Time shift as an integral over initial fast growth

An oxide that starts with finite thickness and grows quickly while thin can eventually approach a displaced linear-parabolic curve. This guide derives the displacement, called τ. At each "Predict", stop and write your answer before reading on.

1. Premises and conventions

Let x(t) be the oxide thickness on a flat silicon surface at time t, with x(0) = x₀ ≥ 0. Temperature and oxidant pressure are constant. The premises are:

(P1) The growth rate depends on thickness alone: dx/dt = v(x), where v is continuous and positive for x ≥ x₀.

(P2) The reference law is the linear-parabolic rate B/(2x + A), with constants A > 0 and B > 0.

(P3) The true rate is never below the reference: v(x) ≥ B/(2x + A) for x ≥ x₀.

(P4) Define

g(x) = (2x + A)/B − 1/v(x).

The integral of g from x₀ to ∞ converges.

Since 1/v is the time spent per unit of thickness, g is the time saved per unit of thickness relative to the reference law. By P3, g(x) ≥ 0.

Predict: does a fast initial stage make τ larger or smaller?

It cannot make τ smaller. Saved time acts like a head start, and the next two steps show that it enters τ with a plus sign.

2. From rate to elapsed time

Because v is positive, the rate equation can be separated. The time needed to reach thickness x is

t(x) = ∫ from x₀ to x of dy/v(y).

The definition of g gives 1/v(y) = (2y + A)/B − g(y). Therefore

t(x) = ∫ from x₀ to x of (2y + A)/B dy − ∫ from x₀ to x of g(y) dy.

Predict: what is the first integral?

An antiderivative of 2y + A is y² + Ay, so the first integral equals

(x² + Ax − x₀² − Ax₀)/B.

Insert this, multiply by B and collect the terms:

x² + Ax = B[t + τ(x)],

τ(x) = (x₀² + Ax₀)/B + ∫ from x₀ to x of g(y) dy.

This relation holds at every stage of growth under P1 and P2. Its shift τ(x) still depends on the thickness reached.

3. The shift becomes constant

Predict: what must happen to τ(x) if one constant is to describe late growth?

It must tend to a finite limit. P4 supplies that limit:

τ = (x₀² + Ax₀)/B + ∫ from x₀ to ∞ of [(2x + A)/B − 1/v(x)] dx.

We must also show that late time means thick oxide. Since g ≥ 0, τ(x) ≤ τ, and so

t(x) = (x² + Ax)/B − τ(x) ≥ (x² + Ax)/B − τ.

The right side grows without bound as x → ∞, so t(x) does too. For any finite x, t(x) is finite, because 1/v is continuous on the closed interval from x₀ to x. Also, t(x) increases strictly with x. Hence every time t ≥ 0 corresponds to one thickness, and x → ∞ as t → ∞.

Now let R(x) be the time saving still to come:

R(x) = ∫ from x to ∞ of g(y) dy = τ − τ(x).

The relation of step 2 becomes

x² + Ax = B(t + τ) − B R(x).

As t → ∞, x → ∞ and R(x) → 0. Thus the difference between x² + Ax and B(t + τ) tends to zero.

4. The thicknesses converge too

Define the shifted reference thickness X(t) as the nonnegative solution of

X² + AX = B(t + τ).

Completing the square gives

X = √[A²/4 + B(t + τ)] − A/2.

Predict: is the true thickness x above or below X at the same time?

Subtract the equation for x from the equation for X:

X² + AX − x² − Ax = B R(x).

The left side factors, so

(X − x)(X + x + A) = B R(x).

The second factor is positive and R(x) ≥ 0, hence X ≥ x. It follows that X + x + A ≥ 2x + A, and

0 ≤ X − x ≤ B R(x)/(2x + A).

The right side tends to zero. The true curve therefore approaches the shifted curve from below, or coincides with it once no further saving remains.

5. What the two parts of τ mean

The first part, (x₀² + Ax₀)/B, is the time the reference law would take to grow from zero thickness to x₀. The second part is the total time saved after the start. On the shifted reference curve, X = 0 at t = −τ.

Predict: if v(x) merely approaches B/(2x + A) in ratio, must τ be finite?

No. Take x₀ > 0 and a length b > 0, and let

v(x) = [B/(2x + A)](1 + b²/x²).

The ratio of v to the reference rate tends to 1, but

g(x) = [(2x + A)/B] b²/(x² + b²).

The part of g containing 2x contributes

∫ from x₀ to x of (2y/B) b²/(y² + b²) dy = (b²/B) ln[(x² + b²)/(x₀² + b²)].

This grows without bound, and the part containing A is positive, so no finite τ exists. P4 is a separate requirement on how quickly the excess disappears.

6. A model for a small excess

To evaluate τ, choose a rate that meets the premises:

v(x) = B/{(2x + A)[1 − η exp(−x/L)]}, with 0 ≤ η < 1 and L > 0.

The bracket lies between 0 and 1 or equals 1, so P3 holds. Taking the reciprocal gives

g(x) = η[(2x + A)/B] exp(−x/L).

Predict: which antiderivative will give the remaining time saving?

Differentiate −L(2y + A + 2L) exp(−y/L). The product rule gives

(2y + A + 2L) exp(−y/L) − 2L exp(−y/L) = (2y + A) exp(−y/L).

The antiderivative vanishes as y → ∞, so

R(x) = (ηL/B)(2x + A + 2L) exp(−x/L).

This is finite, which establishes P4. Setting x = x₀ gives the whole saving, and

τ = (x₀² + Ax₀)/B + (ηL/B)(2x₀ + A + 2L) exp(−x₀/L).

The bound of step 4 becomes

0 ≤ X − x ≤ ηL exp(−x/L)[1 + 2L/(2x + A)].

Both x-dependent factors decrease as x grows, so this bound decreases too.

7. Numerical illustration: steam at 900 °C

Consider a model steam oxidation at 900 °C that starts from a chemical oxide of x₀ = 1 nm. The assumed growth constants are A = 600 nm and B = 50 nm²/s. The assumed excess has amplitude η = 0.001 and decay length L = 5 nm. The results belong to this model.

Here the excess is called negligible if its contribution to τ is below 0.01 of the initial-oxide contribution.

Predict: which contribution sets the time shift?

Initial oxide: (x₀² + Ax₀)/B = 12.02 s.

Fast growth: R(x₀) = 0.0501 s.

Their ratio is 0.0042, which meets the criterion. The initial oxide sets nearly the whole shift, and the sum is

τ = 12.07 s.

After t = 1800 s, the shifted curve gives

X = √[A²/4 + B(t + τ)] − A/2 = 124.97 nm.

How far can the true thickness lie below this value? The reference law needs 1400 s to grow from zero to 100 nm. The model starts with oxide present and grows at least as fast, so it passes 100 nm before 1800 s. Evaluating the decreasing bound at 100 nm gives

0 ≤ X − x < 1.1 × 10⁻¹¹ nm.

Predict: does the initial 1 nm add its full thickness to the final oxide?

With τ = 0, the same time would give 124.26 nm. The shift therefore adds 0.71 nm, less than the initial thickness. The reference rate B/(2x + A) falls as x increases, so the curve with the head start grows more slowly at each time and part of its lead is lost.

For this model, the late growth law is x² + Ax ≈ B(t + τ), with τ = 12.07 s.

Oxide thickness x increases from x₀ = 1 nm along the horizontal axis, and the curve gives the shift τ(x) of step 2 for A = 600 nm, B = 50 nm²/s, η = 0.001 and L = 5 nm. The shift starts at the initial-oxide contribution and levels off at the constant τ as the remaining time saving vanishes. The vertical scale is greatly enlarged: the whole rise is only 0.0501 s.

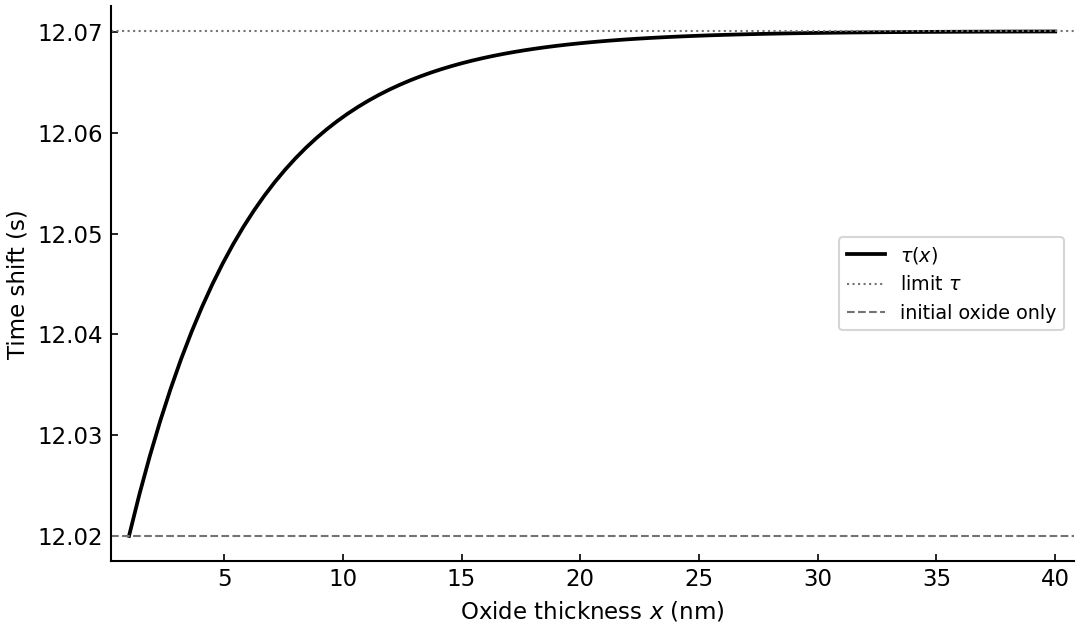

